# Energy of a first-order water peak from its temperature

## Problem

A coupon of oxidized stainless steel carries adsorbed molecular water. It is heated in vacuum, and a mass spectrometer records the water signal. The coupon is treated as a model system with these premises:

- Water leaves as intact molecules, by first-order desorption from one kind of site.
- The desorption energy $E$ (per mole) and the prefactor $\nu$ depend on neither coverage nor temperature.
- Desorbed water does not return to the coupon.
- The coupon has one uniform temperature, and the signal is proportional to its desorption rate.

**Data**

| Quantity | Value |
|---|---|
| Start of the ramp, also the ambient temperature, $T_0$ | 295 K |
| End of the ramp | 600 K |
| Heating rate $\beta$ | 0.5 K/s |
| Temperature of the signal maximum, $T_p$ | 400 K |
| Tolerance of the temperature reading, $\delta T$ | 3 K |
| Prefactor $\nu$ (assumed) | 10¹³ s⁻¹ |
| Constant $C$ in the logarithmic Redhead formula | 3.64 |

The logarithmic Redhead formula is

$$E_{\log}=RT_p\left[\ln\frac{\nu T_p}{\beta}-C\right].$$

**Tasks**

1. Derive the exact relation between $E$ and $T_p$, and calculate $E$.
2. Compare $E$ with $E_{\log}$ and with the effect of the reading tolerance. Repeat the calculation for assumed prefactors of 10¹² s⁻¹ and 10¹⁵ s⁻¹.
3. Predict the peak temperature for a heating rate $\beta_2$ of 5 K/s.
4. Find the mean residence time of a molecule at ambient temperature and at a bake temperature $T_b$ of 420 K. How long does each temperature take to lower the coverage to a fraction $f$ = 0.01 of its initial value?

## Solution

### 1. The peak condition and the energy

Let $\sigma$ be the number of adsorbed molecules per area. First-order desorption has the rate

$$r=-\frac{d\sigma}{dt}=k\sigma,\qquad k=\nu\,e^{-E/(RT)}.$$

Under the linear ramp $T=T_0+\beta t$, the rate constant changes as

$$\frac{dk}{dt}=k\,\frac{E\beta}{RT^2}.$$

The product rule, with $d\sigma/dt=-k\sigma$, then gives

$$\frac{dr}{dt}=\sigma\frac{dk}{dt}-k^2\sigma
=r\left[\frac{E\beta}{RT^2}-\nu e^{-E/(RT)}\right].$$

The first term in the bracket falls with temperature, and the subtracted term rises. The bracket is positive at low temperature and negative at high temperature, so it changes sign once. The rate therefore has a single maximum, which the ramp passes if it starts below $T_p$ and ends above it. At the maximum,

$$\frac{E\beta}{RT_p^2}=\nu e^{-E/(RT_p)}. \tag{1}$$

Both sides have the unit s⁻¹. Now define the dimensionless energy $x=E/(RT_p)$. Equation (1) becomes $x\beta/T_p=\nu e^{-x}$, or

$$x e^x=z,\qquad z=\frac{\nu T_p}{\beta}.$$

For $x>0$ the left side rises steadily from zero without bound, so each positive $z$ has one positive solution. The Lambert function $W$ is defined by $W(z)e^{W(z)}=z$; here its principal branch is meant. Hence

$$\boxed{E=RT_p\,W\!\left(\frac{\nu T_p}{\beta}\right)} \tag{2}$$

The argument follows from the data:

$z$ = (10¹³ s⁻¹)(400 K)/(0.5 K/s) = 8.00 × 10¹⁵.

If no Lambert function is at hand, take the logarithm of $xe^x=z$ and iterate:

$$x_{n+1}=\ln z-\ln x_n,\qquad x_0=\ln z.$$

The slope of this map at the solution is $-1/x$. Its magnitude is below one here, so a small error shrinks at each step and changes sign.

| Step | $x_n$ |
|---|---|
| 0 | 36.618 |
| 1 | 33.018 |
| 2 | 33.121 |
| 3 | 33.118 |

The Lambert function gives $W(z)$ = 33.118. The third iterate differs from it by a relative amount of 2.8 × 10⁻⁶.

With $R$ = 8.314 J/(mol K), equation (2) gives

$E$ = (8.314 J/(mol K))(400 K)(33.118) = 110.1 kJ/mol.

This is the energy of the model state with the assumed prefactor.

### 2. The logarithmic formula, the reading and the prefactor

The definition of $W$ also gives $W(z)=\ln z-\ln W(z)$. Equation (2) can therefore be written as

$$E=RT_p\left[\ln\frac{\nu T_p}{\beta}-\ln W(z)\right].$$

The logarithmic formula replaces $\ln W(z)$ by the constant $C$. Subtraction gives its error:

$$E_{\log}-E=RT_p\left[\ln W(z)-C\right]. \tag{3}$$

The two energies coincide when $W(z)=e^C$, which is 38.1. For a smaller $W(z)$, the logarithmic formula gives too low an energy. Here

$E_{\log}$ = 109.7 kJ/mol,

and the difference $E_{\log}-E$ is −0.465 kJ/mol.

For the reading tolerance, differentiate equation (2) at fixed $\nu$ and $\beta$. Differentiating $We^W=z$ gives

$$\frac{dW}{dz}=\frac{W}{z(1+W)}.$$

Since $dz/dT_p=z/T_p$, it follows that

$$\frac{dE}{dT_p}=RW+\frac{RW}{1+W}=RW\,\frac{2+W}{1+W}. \tag{4}$$

To first order, a reading error of 3 K changes $E$ by 0.850 kJ/mol. This is larger than the magnitude of the difference between the two formulas.

The same peak temperature gives these energies for the three assumed prefactors:

| $\nu$ (s⁻¹) | $W(z)$ | $E$ (kJ/mol) | $E_{\log}$ (kJ/mol) |
|---|---|---|---|
| 10¹² | 30.89 | 102.7 | 102.0 |
| 10¹³ | 33.12 | 110.1 | 109.7 |
| 10¹⁵ | 37.60 | 125.0 | 125.0 |

Across the table, the energy changes by 22.3 kJ/mol. This exceeds both the reading effect and the difference between the formulas. One peak temperature at one heating rate fixes a relation between $E$ and $\nu$, so the energy must be quoted together with its prefactor.

### 3. Peak temperature at the faster ramp

Now $E$ is known and the new peak temperature $T_{p,2}$ is sought. Equation (2) contains $T_{p,2}$ both outside and inside $W$, so return to equation (1). Set $y=E/(RT_{p,2})$ and substitute $T_{p,2}=E/(Ry)$:

$$y^2e^y=\frac{\nu E}{R\beta_2}.$$

Take the positive square root and divide by two:

$$\frac y2 e^{y/2}=\frac12\sqrt{\frac{\nu E}{R\beta_2}}.$$

This has the form that defines $W$, with $y/2$ as the unknown. Therefore

$$T_{p,2}=\frac{E}{2R\,W\!\left(\frac12\sqrt{\nu E/(R\beta_2)}\right)}. \tag{5}$$

The quantity $E/R$ has the unit K, so $\nu E/(R\beta_2)$ has the unit (s⁻¹ K)/(K/s) and is dimensionless. Its value is 2.65 × 10¹⁶, and the Lambert function in equation (5) equals 15.48. The result is

$T_{p,2}$ = (1.1014 × 10⁵ J/mol)/[2(8.314 J/(mol K))(15.48)] = 428.0 K.

The faster ramp moves the peak up by 28.0 K. The new peak still lies within the temperature range of the ramp.

The plot below shows the desorption rate for ramps of 0.5 K/s and 5 K/s, each divided by its heating rate and by the initial coverage $\sigma_0$, with $E$ = 110.1 kJ/mol and $\nu$ = 10¹³ s⁻¹ held fixed. The maxima lie at the marked temperatures $T_p$ and $T_{p,2}$. Both peaks are asymmetric, with a slower rise and a steeper fall.

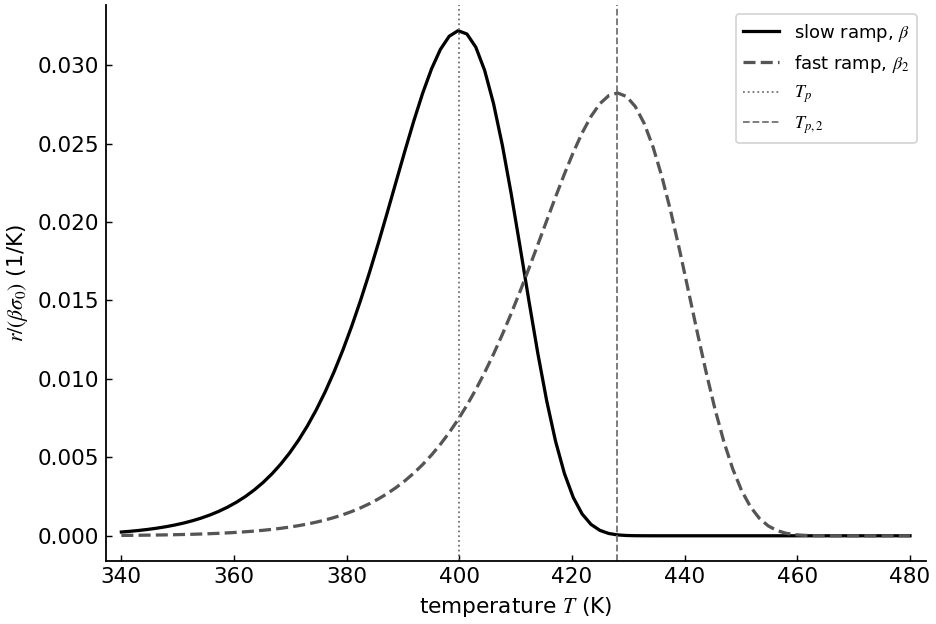

### 4. Residence and bake times

At constant temperature, $d\sigma/dt=-k\sigma$ gives $\sigma(t)=\sigma(0)e^{-kt}$. The mean residence time is

$$\tau(T)=\frac1k=\frac1\nu e^{E/(RT)}.$$

At $T_p$, equation (1) turns this into

$$\tau(T_p)=\frac{RT_p^2}{E\beta}=\frac{T_p}{\beta W(z)}.$$

Its value is 24.2 s. The ratio of the exponentials at $T$ and $T_p$ carries it to any other temperature:

$$\tau(T)=\frac{T_p}{\beta W(z)}\exp\left[W(z)\left(\frac{T_p}{T}-1\right)\right]. \tag{6}$$

Setting $\sigma(t_f)/\sigma(0)=f$ gives the time to reach the required fraction:

$$t_f=\tau(T)\ln\frac1f.$$

| Temperature | $\tau$ (s) | $t_f$ (s) |
|---|---|---|
| 295 K | 3.18 × 10⁶ | 1.46 × 10⁷ |
| 420 K | 4.99 | 23.0 |

The ambient value of $t_f$ is 169 days. Both times count from the moment at which the coupon has reached the stated temperature, and both rest on the premise that no water returns.

An error in energy enters the residence time exponentially. If $E_{\log}$ replaces $E$ at the same prefactor, equation (3) gives

$$\frac{\tau_{\log}(T)}{\tau(T)}
=\exp\left(\frac{E_{\log}-E}{RT}\right)
=\left[W(z)e^{-C}\right]^{T_p/T}.$$

At ambient temperature this ratio is 0.827. The logarithmic formula thus predicts too short a residence time for this model coupon.

## Results

| Quantity | Value |
|---|---|
| Desorption energy $E$ | 110.1 kJ/mol |
| Energy from the logarithmic formula | 109.7 kJ/mol |
| Peak temperature at 5 K/s | 428.0 K |
| Mean residence time at 295 K | 3.18 × 10⁶ s |
| Mean residence time at 420 K | 4.99 s |